\section*{Oxide lifetime from staircase breakdown ramps}

\subsection*{Model and data}

We model a $2$~nm SiON gate oxide, at fixed temperature and area, by a damage $D$ that adds up over the history of the gate voltage magnitude $V$:
\begin{equation}
D=\int\frac{dt}{\eta(V(t))},\qquad \eta(V)\propto e^{-\gamma V}.
\label{eq:model}
\end{equation}
At damage $D$ a fraction $F=1-\exp(-D^\beta)$ of the devices has broken down, with constant $\beta>0$. Thus $\eta(V)$ is the lifetime at constant voltage, defined by $F=1-1/e$. The unknowns are the acceleration $\gamma>0$ and the scale of $\eta$.

The stress is a staircase with levels $V_s+k\Delta V$, $k=1,\dots,N$, where $V_s=1.0$~V and $\Delta V=50$~mV. Each level is held for a dwell $\tau$ and the transitions are instantaneous, so the mean rate is $R=\Delta V/\tau$. A device that fails during a dwell is assigned that level: $F(V)$ counts failures up to the end of the dwell at $V$. The characteristic breakdown voltage $V_c$ is the zero of $W=\ln[-\ln(1-F)]$, interpolated linearly between neighbouring levels.

The following $n=4$ readings were made for this exercise and rounded to the millivolt. Their errors, rounding included, are independent with standard deviation $\sigma=5$~mV; $\tau$ and $\Delta V$ are taken as free of error.

\begin{center}
\begin{tabular}{ccc}
$\tau$ (ms) & $R$ (V/s) & $V_c$ (V)\\ \hline
$1$ & $50$ & $3.311$\\
$10$ & $5.0$ & $3.149$\\
$100$ & $0.50$ & $3.004$\\
$1000$ & $0.050$ & $2.848$
\end{tabular}
\end{center}

\subsection*{Equivalent stress time}

The equivalent time $t_{\rm eq}=D\,\eta(V)$ is the time at the final voltage $V=V_s+N\Delta V$ that does the same damage as the whole sweep. Put $x=\gamma\Delta V$. The level $j$ steps below the top contributes $\tau e^{-jx}$, so a staircase ending with a full dwell has
\begin{equation}
t_{\rm eq}^{\rm st}=\tau\sum_{j=0}^{N-1}e^{-jx}=\tau\,\frac{1-e^{-Nx}}{1-e^{-x}}.
\label{eq:stair}
\end{equation}
A linear ramp from $V_s$ to $V$ at rate $R$ has
\begin{equation}
t_{\rm eq}^{\rm lin}=\int_0^{N\tau}e^{-\gamma R(N\tau-t)}\,dt=\tau\,\frac{1-e^{-Nx}}{x}.
\label{eq:lin}
\end{equation}
The ratio of the two damages is the staircase correction,
\begin{equation}
C=\frac{t_{\rm eq}^{\rm st}}{t_{\rm eq}^{\rm lin}}=\frac{\gamma\Delta V}{1-e^{-\gamma\Delta V}},
\label{eq:C}
\end{equation}
which is independent of $N$ and exceeds one because $1-e^{-x}<x$. From here on we take a long staircase and drop $e^{-Nx}$ against one.

\subsection*{Inversion}

By Eq.~\eqref{eq:stair}, $W=\beta\ln D$ is then linear in the final level. The interpolation therefore finds the voltage at which $D=1$, whatever $\beta$ is:
\begin{equation}
\eta(V_c)=\frac{\tau}{1-e^{-x}}.
\label{eq:cond}
\end{equation}
Let $\tau_g$ be the geometric mean of the dwells and $u_i=\ln(\tau_i/\tau_g)$, so that $\sum_i u_i=0$. Since $x$ is the same in all runs, Eqs.~\eqref{eq:model} and \eqref{eq:cond} give the straight line $V_c=\bar V-bu$ with $b=1/\gamma$. Least squares on the readings $V_i$ yields
\begin{equation}
\bar V=\frac1n\sum_i V_i,\qquad b=-\frac1S\sum_i u_iV_i,\qquad S=\sum_i u_i^2,
\label{eq:fit}
\end{equation}
and the lifetime at any voltage where Eq.~\eqref{eq:model} is assumed to hold is
\begin{equation}
\eta(V)=\frac{\tau_g}{1-e^{-\gamma\Delta V}}\,e^{\gamma(\bar V-V)}.
\label{eq:eta}
\end{equation}

With $\tau_g=31.6$~ms and $S=26.5$, the data give $\bar V=3.078$~V and $b=66.6$~mV. The model oxide thus has $\gamma=15.0$~V$^{-1}$, $x=0.751$, $C=1.42$ and $\eta(\bar V)=59.9$~ms. The squared residuals, divided by $\sigma^2$, sum to $\chi^2=1.9$ for two degrees of freedom. The dropped term $e^{-Nx}=e^{-\gamma(V-V_s)}$ is $1.9 \times 10^{-12}$ one step below the lowest reading, and smaller above it.

\subsection*{Propagation of errors}

Both estimates in Eq.~\eqref{eq:fit} are linear in the readings. Their variances are $\sigma^2/n$ and $\sigma^2/S$, and their covariance, $-\sigma^2\sum_i u_i/(nS)$, vanishes. To first order in the errors $\delta\gamma=-\gamma^2\delta b$, so
\begin{equation}
\sigma_\gamma=\frac{\gamma^2\sigma}{\sqrt S}=0.22\ \mathrm{V}^{-1}.
\end{equation}
In Eq.~\eqref{eq:eta}, $\gamma$ enters both the exponent and the prefactor. Differentiating gives
\begin{equation}
\delta\ln\eta=\gamma\,\delta\bar V+(V_p-V)\,\delta\gamma,\qquad V_p=\bar V-\frac{\Delta V}{e^{x}-1},
\end{equation}
and, the two errors being uncorrelated,
\begin{equation}
\sigma_{\ln\eta}^2=\frac{\gamma^2\sigma^2}{n}+(V_p-V)^2\sigma_\gamma^2.
\label{eq:err}
\end{equation}
The relative error of the lifetime is smallest at $V_p$. The mean of $j$ with weights $e^{-jx}$ is $1/(e^x-1)$, so $V_p$ is the damage-weighted mean voltage of a staircase ending at $\bar V$. Equations~\eqref{eq:eta} and \eqref{eq:err} give, at $V_p$ and two lower voltages:

\begin{center}
\begin{tabular}{ccc}
$V$ (V) & $\eta$ (s) & $\sigma_{\ln\eta}$\\ \hline
$V_p=3.033$ & $0.117$ & $0.038$\\
$2.5$ & $350$ & $0.12$\\
$1.2$ & $1.0 \times 10^{11}$ & $0.40$
\end{tabular}
\end{center}

\subsection*{Errors that leave the residuals unchanged}

Analysing the same readings with Eq.~\eqref{eq:lin} replaces the right side of Eq.~\eqref{eq:cond} by $\tau/x$. The fit returns the same $\gamma$ and $\chi^2$, but every lifetime is too short by the factor $C$. The bias in $\ln\eta$ has magnitude $\ln C=0.352$, which is $9.4$ standard deviations at $V_p$. It exceeds the random error at $2.5$~V and falls below it at $1.2$~V. To use the linear-ramp formula correctly, first raise each reading by
\begin{equation}
\frac{\ln C}{\gamma}=\Delta V\left[\frac12-\frac{x}{24}+O(x^3)\right]=23.4\ \mathrm{mV}.
\end{equation}

An offset $\epsilon$ common to all readings also leaves $b$ and $\chi^2$ unchanged, and by Eq.~\eqref{eq:eta} it multiplies $\eta$ by $e^{\gamma\epsilon}$. Recording the last level a device survived, instead of the level at which it failed, makes $\epsilon=-\Delta V$ and shortens every inferred lifetime by the factor $e^{x}=2.12$.

How far must the lifetime be extrapolated before the random error overtakes these biases? The figure shows $\sigma_{\ln\eta}$ from Eq.~\eqref{eq:err} against $V$, for $\sigma=5$~mV and $\Delta V=50$~mV, together with the magnitudes $\ln C$ and $x$ of the two biases in $\ln\eta$. From its minimum of $0.038$ at $V_p$ the random error grows to equal $\ln C$ only at $1.4$~V, and it stays below $x=0.751$ over the whole range shown.

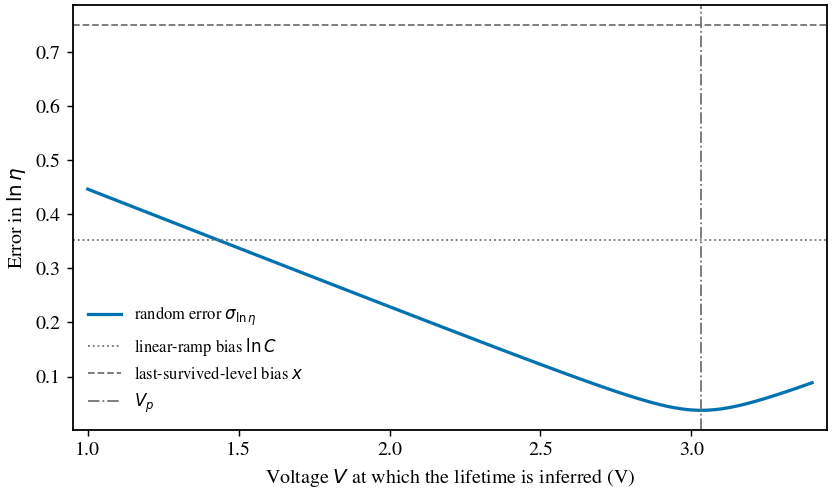

